\section*{The half oscillator and two hard-core atoms in a trap}

\subsection*{Model and conventions}

A non-relativistic particle of mass $m$ moves in the potential $V(x)=\tfrac12 m\omega^2x^2$ for $x>0$, and an impenetrable wall fills $x\le 0$. We call this system the half oscillator. Its stationary states are the square-integrable solutions of
\begin{equation}\label{eq:se}
-\frac{\hbar^2}{2m}\psi''+\frac12 m\omega^2x^2\psi=E\psi \quad (x>0),\qquad \psi(0)=0 .
\end{equation}
We take the wave functions real and normalise them on $0<x<\infty$. A prime denotes the derivative with respect to the argument. The oscillator length and the scaled coordinate are
\begin{equation}\label{eq:ell}
\ell=\sqrt{\frac{\hbar}{m\omega}},\qquad \xi=\frac{x}{\ell}.
\end{equation}

We take as known the solution of the full oscillator, which has the same parabola on the whole line and no wall. Its energies are $\hbar\omega(k+\tfrac12)$ with $k=0,1,2,\dots$, and its eigenfunctions are
\begin{equation}\label{eq:full}
\varphi_k(x)=\frac{H_k(\xi)\,e^{-\xi^2/2}}{\sqrt{2^k\,k!\,\sqrt{\pi}\,\ell}},\qquad
H_k(\xi)=(-1)^k e^{\xi^2}\frac{d^k}{d\xi^k}e^{-\xi^2}.
\end{equation}
They form a complete orthonormal set on the whole line and have the parity $\varphi_k(-x)=(-1)^k\varphi_k(x)$. The Hermite polynomials obey $H_k'=2kH_{k-1}$ and $H_{2n}(0)=(-1)^n(2n)!/n!$.

\subsection*{Problem 1. The levels that survive the wall}

Find all energies of the half oscillator, and show that none is missed.

\paragraph{Solution.}
For $x>0$ every $\varphi_k$ solves the differential equation in \eqref{eq:se}, so the boundary condition decides which of them are allowed. An odd function vanishes at the origin, and each $\varphi_{2n+1}$ is therefore a solution. The even functions fail because $H_{2n}(0)\neq0$.

To see that there are no further states, let $\psi$ be any solution of \eqref{eq:se} and continue it to negative $x$ by $\psi(x)=-\psi(-x)$. The continued function is continuous at the origin because $\psi(0)=0$. Its slope is an even function and has the same limit from both sides. Since the parabola is even, the continued function solves the oscillator equation for $x<0$ as well, and it is square integrable on the whole line. It is thus an odd eigenfunction of the full oscillator, that is, a multiple of one $\varphi_{2n+1}$.

Putting $k=2n+1$ into $\hbar\omega(k+\tfrac12)$ gives the whole spectrum:
\begin{equation}\label{eq:levels}
E_n=\hbar\omega\left(2n+\frac32\right),\qquad n=0,1,2,\dots
\end{equation}
The levels are non-degenerate and equally spaced by $2\hbar\omega$. The ground-state energy $\tfrac32\hbar\omega$ is three times that of the full oscillator.

\subsection*{Problem 2. Normalisation and completeness}

Normalise the eigenfunctions on the half line and write out the lowest two. Show that they are orthogonal and that any square-integrable function on the half line can be expanded in them.

\paragraph{Solution.}
The product of two odd functions is even, so each half of the line contributes one half of the overlap integral:
\begin{equation}\label{eq:overlap}
\int_0^\infty\varphi_{2n+1}\,\varphi_{2j+1}\,dx=\frac12\int_{-\infty}^{\infty}\varphi_{2n+1}\,\varphi_{2j+1}\,dx=\frac12\,\delta_{nj}.
\end{equation}
The functions remain orthogonal, and a factor $\sqrt2$ restores the norm:
\begin{equation}\label{eq:states}
\psi_n(x)=\sqrt2\,\varphi_{2n+1}(x)=\frac{H_{2n+1}(\xi)\,e^{-\xi^2/2}}{\sqrt{4^n\,(2n+1)!\,\sqrt\pi\,\ell}},\qquad x\ge0 .
\end{equation}
With $H_1=2\xi$ and $H_3=8\xi^3-12\xi$, the lowest two are
\begin{equation}\label{eq:lowest}
\psi_0=\frac{2}{\pi^{1/4}\sqrt\ell}\,\xi\,e^{-\xi^2/2},\qquad
\psi_1=\sqrt{\frac23}\,\frac{2\xi^3-3\xi}{\pi^{1/4}\sqrt\ell}\,e^{-\xi^2/2}.
\end{equation}

For completeness, continue a square-integrable function $u$ as an odd function and expand it in the $\varphi_k$. The coefficients with even $k$ vanish by parity, and the coefficient of $\varphi_{2n+1}$ is $2\int_0^\infty\varphi_{2n+1}u\,dx$. Sharing the factor 2 between the coefficient and the basis function gives, for $x>0$ and with convergence in the mean square,
\begin{equation}\label{eq:complete}
u(x)=\sum_{n=0}^\infty\psi_n(x)\int_0^\infty\psi_n(y)\,u(y)\,dy .
\end{equation}

\subsection*{Problem 3. Where the particle is in the ground state}

Find $\langle x\rangle$, $\langle x^2\rangle$, the standard deviation and the most probable position in the ground state. Find the probability that the particle lies within a distance $b$ of the wall. Recover $E_0$ from the mean kinetic and potential energies.

\paragraph{Solution.}
By \eqref{eq:lowest} the probability of an interval $dx$ is
\begin{equation}\label{eq:prob}
\psi_0^2\,dx=\frac{4}{\sqrt\pi}\,\xi^2e^{-\xi^2}\,d\xi .
\end{equation}
The substitution $t=\xi^2$ turns the integrals we need into gamma functions:
\begin{equation}\label{eq:gauss}
I_j=\int_0^\infty\xi^je^{-\xi^2}\,d\xi=\frac12\,\Gamma\!\left(\frac{j+1}{2}\right).
\end{equation}
In particular $I_0=\sqrt\pi/2$, $I_1=1/2$, $I_2=\sqrt\pi/4$, $I_3=1/2$ and $I_4=3\sqrt\pi/8$. The moments are $\langle x^j\rangle_0=4\ell^jI_{j+2}/\sqrt\pi$, where the subscript on the bracket names the level. For $j=1$ and $j=2$ this gives
\begin{equation}\label{eq:moments}
\langle x\rangle_0=\frac{2\ell}{\sqrt\pi},\qquad \langle x^2\rangle_0=\frac32\,\ell^2 .
\end{equation}
The standard deviation follows as
\begin{equation}\label{eq:width}
\Delta x=\sqrt{\langle x^2\rangle_0-\langle x\rangle_0^2}=\ell\sqrt{\frac32-\frac4\pi}=0.476\,\ell .
\end{equation}
This is smaller than the standard deviation $\ell/\sqrt2$ of the Gaussian $\varphi_0^2$, so the wall narrows the distribution as well as shifting it. The derivative of $\xi^2e^{-\xi^2}$ is $2\xi(1-\xi^2)e^{-\xi^2}$, which puts the maximum of the density at $x=\ell$. The mean position, $1.13\,\ell$, lies beyond this maximum.

To find the probability of $x<b$, set $\beta=b/\ell$ and integrate \eqref{eq:prob} by parts, using $\xi e^{-\xi^2}=-\tfrac12\,d(e^{-\xi^2})/d\xi$:
\begin{equation}\label{eq:cum}
P(b)=\mathrm{erf}(\beta)-\frac{2\beta}{\sqrt\pi}\,e^{-\beta^2},\qquad
\mathrm{erf}(\beta)=\frac{2}{\sqrt\pi}\int_0^\beta e^{-\xi^2}d\xi .
\end{equation}
The density vanishes quadratically at the wall, and the leading term for small $\beta$ is $P=4\beta^3/(3\sqrt\pi)$.

The mean potential energy is $\tfrac12m\omega^2\langle x^2\rangle_0=\tfrac34\hbar\omega$. In the mean kinetic energy an integration by parts leaves no boundary term, because $\psi_0$ vanishes at both ends:
\begin{equation}\label{eq:kin}
\langle T\rangle_0=\frac{\hbar^2}{2m}\int_0^\infty(\psi_0')^2\,dx=\frac{2\hbar\omega}{\sqrt\pi}\,(I_0-2I_2+I_4)=\frac34\,\hbar\omega .
\end{equation}
The two parts add up to $\tfrac32\hbar\omega$, in agreement with \eqref{eq:levels}.

\subsection*{Problem 4. The moments of every level}

Find $\langle x^2\rangle_n$ and $\langle x\rangle_n$ without integrating products of Hermite polynomials.

\paragraph{Solution.}
The levels are non-degenerate and the boundary condition does not depend on $\omega$, so the Hellmann--Feynman theorem applies with $\omega$ as the parameter. It gives $\partial E_n/\partial\omega=m\omega\langle x^2\rangle_n$, and with \eqref{eq:levels}
\begin{equation}\label{eq:x2n}
\langle x^2\rangle_n=\left(2n+\frac32\right)\ell^2 .
\end{equation}
The mean potential energy is therefore $E_n/2$ in every level, and the kinetic energy supplies the other half.

For the first moment, write \eqref{eq:se} as $(\hbar^2/2m)\psi_n''=(V-E_n)\psi_n$, multiply by $2\psi_n'$ and integrate over the half line. The left side is a total derivative and gives $-(\hbar^2/2m)\psi_n'(0)^2$. The right side is the integral of $(V-E_n)(\psi_n^2)'$. Integration by parts turns it into $-\langle V'\rangle_n$, with no boundary term because $\psi_n$ vanishes at the wall and decays as a Gaussian times a polynomial. Hence
\begin{equation}\label{eq:balance}
\frac{\hbar^2}{2m}\,\psi_n'(0)^2=\langle V'\rangle_n=m\omega^2\langle x\rangle_n ,
\end{equation}
or $\langle x\rangle_n=\tfrac12\ell^4\psi_n'(0)^2$. The slope at the wall thus fixes the mean position.

The two Hermite relations given after \eqref{eq:full} yield $H_{2n+1}'(0)=2(-1)^n(2n+1)!/n!$. Inserting this into the derivative of \eqref{eq:states}, we obtain
\begin{equation}\label{eq:xn}
\psi_n'(0)^2=\frac{4}{\sqrt\pi\,\ell^3}\,\frac{(2n+1)!}{4^n(n!)^2},\qquad
\langle x\rangle_n=\frac{2\ell}{\sqrt\pi}\,\frac{(2n+1)!}{4^n(n!)^2}.
\end{equation}
The last factor is $1$, $3/2$ and $15/8$ for $n=0$, $1$ and $2$. At $n=0$, equations \eqref{eq:x2n} and \eqref{eq:xn} reproduce \eqref{eq:moments}.

\subsection*{Problem 5. Moving the wall}

Keep the parabola fixed and move the wall to $x=\sigma$. Taking the energy and the normalised eigenfunction to depend smoothly on $\sigma$, find the shift of each level to first order in $\sigma/\ell$.

\paragraph{Solution.}
Let $\psi(x;\sigma)$ be the eigenfunction and $\eta=\partial\psi/\partial\sigma$. Differentiating the Schr\"odinger equation with respect to $\sigma$ gives
\begin{equation}\label{eq:eta}
-\frac{\hbar^2}{2m}\eta''+(V-E)\,\eta=\frac{dE}{d\sigma}\,\psi .
\end{equation}
Multiply by $\psi$, replace $(V-E)\psi$ by $(\hbar^2/2m)\psi''$, and integrate from $\sigma$ to infinity. The left side becomes a boundary term, and since $\psi$ vanishes at the wall,
\begin{equation}\label{eq:boundary}
\frac{dE}{d\sigma}=-\frac{\hbar^2}{2m}\Big[\psi\eta'-\eta\psi'\Big]_\sigma^\infty=-\frac{\hbar^2}{2m}\,\eta(\sigma)\,\psi'(\sigma).
\end{equation}
The condition $\psi(\sigma;\sigma)=0$ holds for each position of the wall. Its derivative with respect to $\sigma$ gives $\eta(\sigma)=-\psi'(\sigma)$, so that $dE/d\sigma=(\hbar^2/2m)\psi'(\sigma)^2$. At $\sigma=0$ we can use \eqref{eq:balance}:
\begin{equation}\label{eq:force}
f_n\equiv\left.\frac{dE_n}{d\sigma}\right|_{\sigma=0}=m\omega^2\langle x\rangle_n .
\end{equation}
The work needed to advance the wall slowly by $d\sigma$ is $f_n\,d\sigma$. Thus $f_n$ is the force with which the wall pushes on the particle, and it balances the mean restoring force $-m\omega^2\langle x\rangle_n$. Each level rises by $f_n\sigma$ to first order, and for the ground state
\begin{equation}\label{eq:shift}
E_0(\sigma)=\hbar\omega\left[\frac32+\frac{2}{\sqrt\pi}\,\frac{\sigma}{\ell}+O\!\left(\frac{\sigma^2}{\ell^2}\right)\right].
\end{equation}

\subsection*{Problem 6. Two hard-core atoms reduce to the half oscillator}

Two identical atoms of mass $M$, in the same internal state, move along a line in a harmonic trap:
\begin{equation}\label{eq:two}
\hat H=-\frac{\hbar^2}{2M}\left(\frac{\partial^2}{\partial x_1^2}+\frac{\partial^2}{\partial x_2^2}\right)+\frac12M\omega^2\left(x_1^2+x_2^2\right).
\end{equation}
Their interaction is a hard core of zero diameter. This means that the wave function $\Psi$ vanishes at $x_1=x_2$ and obeys the Schr\"odinger equation on either side, with no condition linking the two slopes. Find the spectrum and the distribution of the distance between the atoms, for bosons and for fermions. Use $a=\sqrt{\hbar/(M\omega)}$ for the oscillator length of one atom.

\paragraph{Solution.}
Introduce the centre of mass $X=(x_1+x_2)/2$ and the relative coordinate $r=x_1-x_2$, for which $dx_1\,dx_2=dX\,dr$. Then $x_1^2+x_2^2=2X^2+r^2/2$, and the sum of the second derivatives is $\tfrac12\partial_X^2+2\partial_r^2$. With the reduced mass $\mu=M/2$ the Hamiltonian separates:
\begin{equation}\label{eq:sep}
\hat H=\left[-\frac{\hbar^2}{4M}\,\partial_X^2+M\omega^2X^2\right]+\left[-\frac{\hbar^2}{2\mu}\,\partial_r^2+\frac12\mu\omega^2r^2\right].
\end{equation}
The hard core does not involve $X$. The first bracket is therefore a full oscillator of mass $2M$, frequency $\omega$ and oscillator length $a/\sqrt2$, with quantum number $N=0,1,2,\dots$

In the second bracket the hard core imposes a zero at $r=0$, which is the minimum of the parabola. Each of the regions $r>0$ and $r<0$ is a half oscillator with $m=\mu$. From here on $\ell$, $\psi_n$ and $\varphi_k$ refer to this mass, so that
\begin{equation}\label{eq:lrel}
\ell=\sqrt{\frac{\hbar}{\mu\omega}}=\sqrt2\,a .
\end{equation}
The two regions supply two solutions for each $n$. Exchanging the atoms leaves $X$ unchanged and reverses $r$, so bosons take the even combination and fermions the odd one. Normalised on the whole $r$ axis, these are
\begin{equation}\label{eq:chi}
\chi_n^{\rm B}(r)=\frac{\psi_n(|r|)}{\sqrt2},\qquad
\chi_n^{\rm F}(r)=\mathrm{sgn}(r)\,\frac{\psi_n(|r|)}{\sqrt2}=\varphi_{2n+1}(r).
\end{equation}
Both have the relative energy \eqref{eq:levels}, and the total energy is
\begin{equation}\label{eq:total}
E_{N,n}=\hbar\omega\left(N+\frac12\right)+\hbar\omega\left(2n+\frac32\right)=\hbar\omega\,(N+2n+2).
\end{equation}

The density $\chi_n^2$ is even and is the same for both statistics, so the signed separation has the mean $\langle r\rangle=0$. The distance $s=|r|$ collects probability from $r=s$ and $r=-s$, and its density is $2\chi_n(s)^2=\psi_n(s)^2$. The position distributions and moments of Problems 3 and 4 therefore hold for $s$. In the ground state,
\begin{equation}\label{eq:dist}
\langle s\rangle_0=\frac{2\ell}{\sqrt\pi}=2\sqrt{\frac2\pi}\,a,\qquad
\langle s^2\rangle_0=\frac32\,\ell^2=3a^2 .
\end{equation}

\subsection*{Problem 7. What the hard core does to a pair of bosons}

Write the bosonic ground state in terms of $x_1$ and $x_2$. Find the atom density and the correlation of the two positions, and compare the pair with two non-interacting bosons in the same trap.

\paragraph{Solution.}
The centre-of-mass ground state is $(2/\pi a^2)^{1/4}e^{-X^2/a^2}$. Multiplying it by $\chi_0^{\rm B}$ and using \eqref{eq:lrel} gives
\begin{equation}\label{eq:pair}
\Psi(x_1,x_2)=\frac{|x_1-x_2|}{\sqrt\pi\,a^2}\,\exp\!\left(-\frac{x_1^2+x_2^2}{2a^2}\right),
\end{equation}
with energy $2\hbar\omega$. The atom density, normalised to two atoms, follows by integrating over one position. The term linear in that position drops out by parity, leaving
\begin{equation}\label{eq:density}
\rho(x)=2\int_{-\infty}^\infty\Psi(x,x_2)^2\,dx_2=\frac{1}{\sqrt\pi\,a}\left(1+\frac{2x^2}{a^2}\right)e^{-x^2/a^2}.
\end{equation}
Its derivative is a positive factor times $x(1-2x^2/a^2)$. The density has a local minimum at the trap centre and two maxima at $x=\pm a/\sqrt2$.

The coordinates $X$ and $r$ are independent and have zero mean, with $\langle X^2\rangle=a^2/4$ and $\langle r^2\rangle=3a^2$. From $x_{1,2}=X\pm r/2$ we find
\begin{equation}\label{eq:corr}
\langle x_1^2\rangle=\langle X^2\rangle+\frac14\langle r^2\rangle=a^2,\qquad
\langle x_1x_2\rangle=\langle X^2\rangle-\frac14\langle r^2\rangle=-\frac{a^2}{2}.
\end{equation}
The correlation coefficient $\langle x_1x_2\rangle/\langle x_1^2\rangle$ is $-1/2$.

Without the interaction the relative ground state is $\varphi_0(r)$, and the total energy is $\hbar\omega$. The distance then has the density $2\varphi_0(s)^2$, and the integrals \eqref{eq:gauss} and the definition of the error function give
\begin{equation}\label{eq:free}
\langle s\rangle_{\rm free}=\frac{\ell}{\sqrt\pi},\qquad
\langle s^2\rangle_{\rm free}=\frac{\ell^2}{2},\qquad
P_{\rm free}(b)=\mathrm{erf}(b/\ell).
\end{equation}
Here $\langle r^2\rangle=a^2$, so $\langle x_1x_2\rangle$ vanishes. Comparison with \eqref{eq:dist} shows that the hard core doubles the mean distance and triples the mean square distance, at an energy cost of $\hbar\omega$.

The hard core empties the region near contact, where non-interacting bosons are most likely to be found, and moves the most probable distance from $s=0$ to $s=\ell$. The figure shows the ground-state densities of the distance against $s/\ell$, $\psi_0(s)^2$ with the core and $2\varphi_0(s)^2$ without it, for the same trap. The vertical lines mark the mean distances, $\langle s\rangle_{\rm free}=0.564\,\ell$ and $\langle s\rangle_0=1.13\,\ell$.

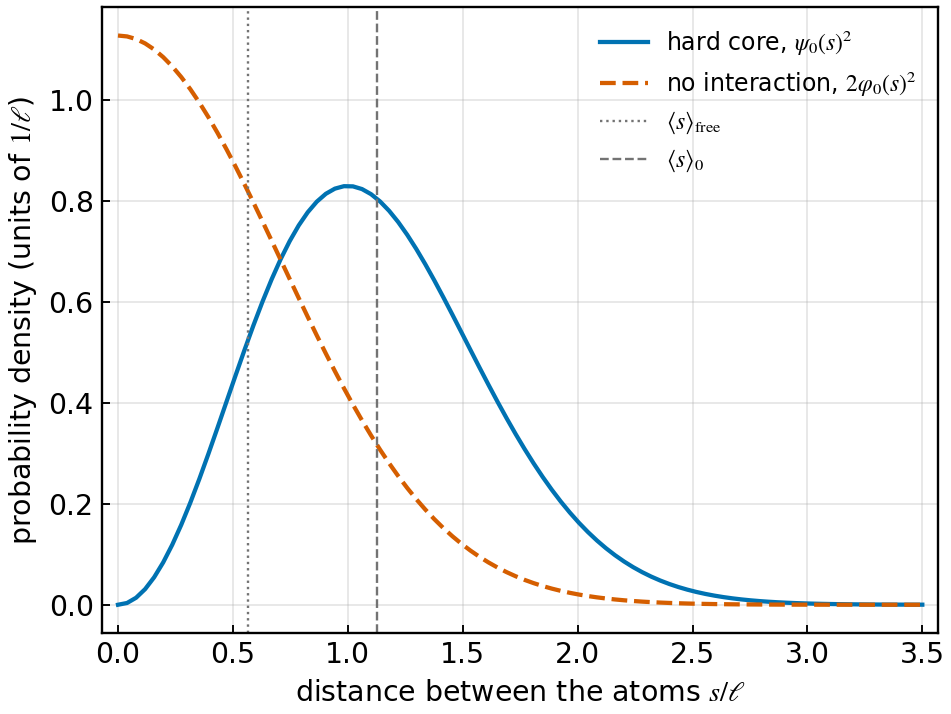

\subsection*{Problem 8. Two lithium atoms}

Model two $^7$Li atoms, each of mass $M=7.016$ amu, as the hard-core bosons of Problem 6, in a one-dimensional trap of frequency $\nu=\omega/2\pi=20$ kHz. Quote energies as frequencies $E/h$, with $h=2\pi\hbar$.

(a) Find the energy and the mean, root-mean-square and standard deviation of the distance for the three lowest relative levels.

(b) In the ground state, find the probability that the atoms are closer than $b=100$ nm, with and without the hard core.

(c) Give the core an assumed diameter $\sigma=5$ nm, a parameter of the model, so that $\Psi=0$ for $|r|\le\sigma$. Find the ground-state shift to first order.

\paragraph{Solution.}
(a) The reduced mass is $\mu=3.508$ amu. The oscillator length of one atom is $a=268$ nm, and that of the relative motion is $\ell=380$ nm by \eqref{eq:lrel}. Equations \eqref{eq:levels}, \eqref{eq:x2n} and \eqref{eq:xn}, with $(\Delta s)^2=\langle s^2\rangle_n-\langle s\rangle_n^2$, give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $E_n/h$ (kHz) & $\langle s\rangle_n$ (nm) & $\sqrt{\langle s^2\rangle_n}$ (nm) & $\Delta s$ (nm)\\
\hline
0 & 30 & 428 & 465 & 181 \\
1 & 70 & 642 & 710 & 303 \\
2 & 110 & 803 & 890 & 384 \\
\hline
\end{tabular}
\end{center}

The relative levels are spaced by $2\nu=40$ kHz. Adding the zero-point energy of the centre of mass gives the ground-state energy of the pair, $E_{0,0}/h=40$ kHz. In that state the most probable distance is $\ell$, and the maxima of the density \eqref{eq:density} lie 190 nm on either side of the trap centre. The mean distance of 428 nm compares with 214 nm for non-interacting bosons.

(b) The scaled distance is $\beta=b/\ell=0.263$. Equation \eqref{eq:cum} gives $P=0.0132$ with the hard core, and \eqref{eq:free} gives $P_{\rm free}=0.291$ without it. The core lowers the probability of finding the atoms this close by a factor of 22.0.

(c) A core of diameter $\sigma$ moves the wall of the relative motion to $s=\sigma$ and leaves the parabola and the centre of mass unchanged. This is Problem 5 with $m=\mu$ and $\sigma/\ell=0.0132$. By \eqref{eq:force} the ground level rises with the diameter at the rate $f_0/h=59.5$ Hz per nm, and \eqref{eq:shift} gives the first-order shift
\begin{equation}\label{eq:lishift}
\frac{\Delta E_0}{h}=\frac{\mu\omega^2\langle s\rangle_0\,\sigma}{h}=\frac{2}{\sqrt\pi}\,\frac{\sigma}{\ell}\,\nu=297\ \mathrm{Hz}.
\end{equation}
To this order, the relative ground level of the model lithium pair moves from 30 kHz to 30.3 kHz.